An Eyring plot of a molecular isomerization separates the free energy of activation into an energy and an entropy, $E = U - TS$. A magnetic memory bit baked until it reverses can be treated the same way, with $E$ now the barrier between its two magnetization directions. The dots below are model data, generated from a barrier linear in temperature and a fixed attempt time $\tau_0 = 1$ ns. The four curves are assumed barrier laws that share one value and one tangent at 480 K.

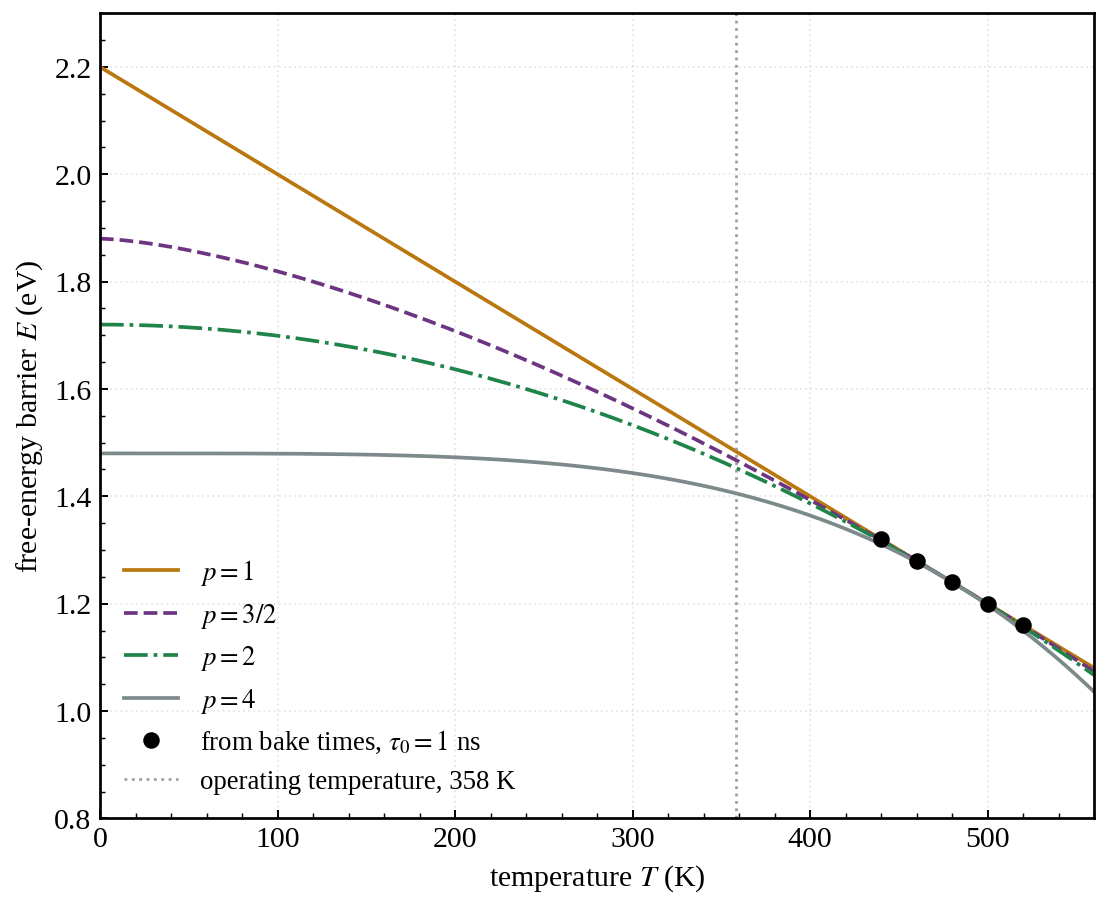

**What carries over.** With a constant prefactor, the slope of $\ln\tau$ against $1/kT$ is $E - T\,dE/dT$, which is the energy $U$. On the figure, it is the height at which the tangent to the barrier curve meets the left axis. (Eyring's own prefactor, proportional to $T$, adds only about $kT$.) Follow the orange line from the dots to that axis: the Arrhenius energy lies far above every barrier at which the bit was actually baked. The difference is $TS$.

**What changes is the size of the entropy.** For an isomerization, $S$ is often of order $k$. Combining the Arrhenius energy with an independently known attempt time then misjudges the lifetime by $e^{S/k}$, a factor of about 3. For the bit, take the steepness of the orange line and divide by $k = 0.086$ meV/K. You should find $S \approx 23k$, and the same shortcut overestimates retention by ten orders of magnitude. In a real magnetic layer, the falling barrier reflects magnetization and anisotropy that weaken on heating.

**Extrapolation changes too.** Entropy differences must vanish as $T \to 0$, so a real barrier curve has to level off, as all but the orange one do. Suppose $S$ lies somewhere between zero and its 480 K value all the way down to 358 K. The straight-line extrapolation can then overestimate the barrier by at most $S \times 122$ K:

- isomerization, $S = k$: 0.011 eV, or a factor of 1.4 in lifetime at 358 K;
- magnetic bit, $S = 23k$: 0.24 eV, or a factor of nearly 3000.

The molecule forgives ignorance of how its entropy freezes out; the bit doesn't.

**Now estimate a retention time.** The orange law gives $2.5\times10^{4}$ years at 358 K. For the grey law, measure the vertical gap $\delta E$ between the two curves on the dotted line and use

$$\frac{\tau_\text{grey}}{\tau_\text{orange}} = e^{-\delta E/kT}, \qquad kT = 0.031\ \text{eV}.$$

The answer should come out near two thousand years. The green curve can be treated in the same way; its gap is about one $kT$, so it costs a factor of about $e$.

The bake data can help to choose between these laws. The grey curve runs about 0.01 eV below the centres of the two outermost dots, which amounts to some 20–25 % in time. Bake times accurate to a few per cent would therefore reveal a bend that strong, before anyone extrapolates.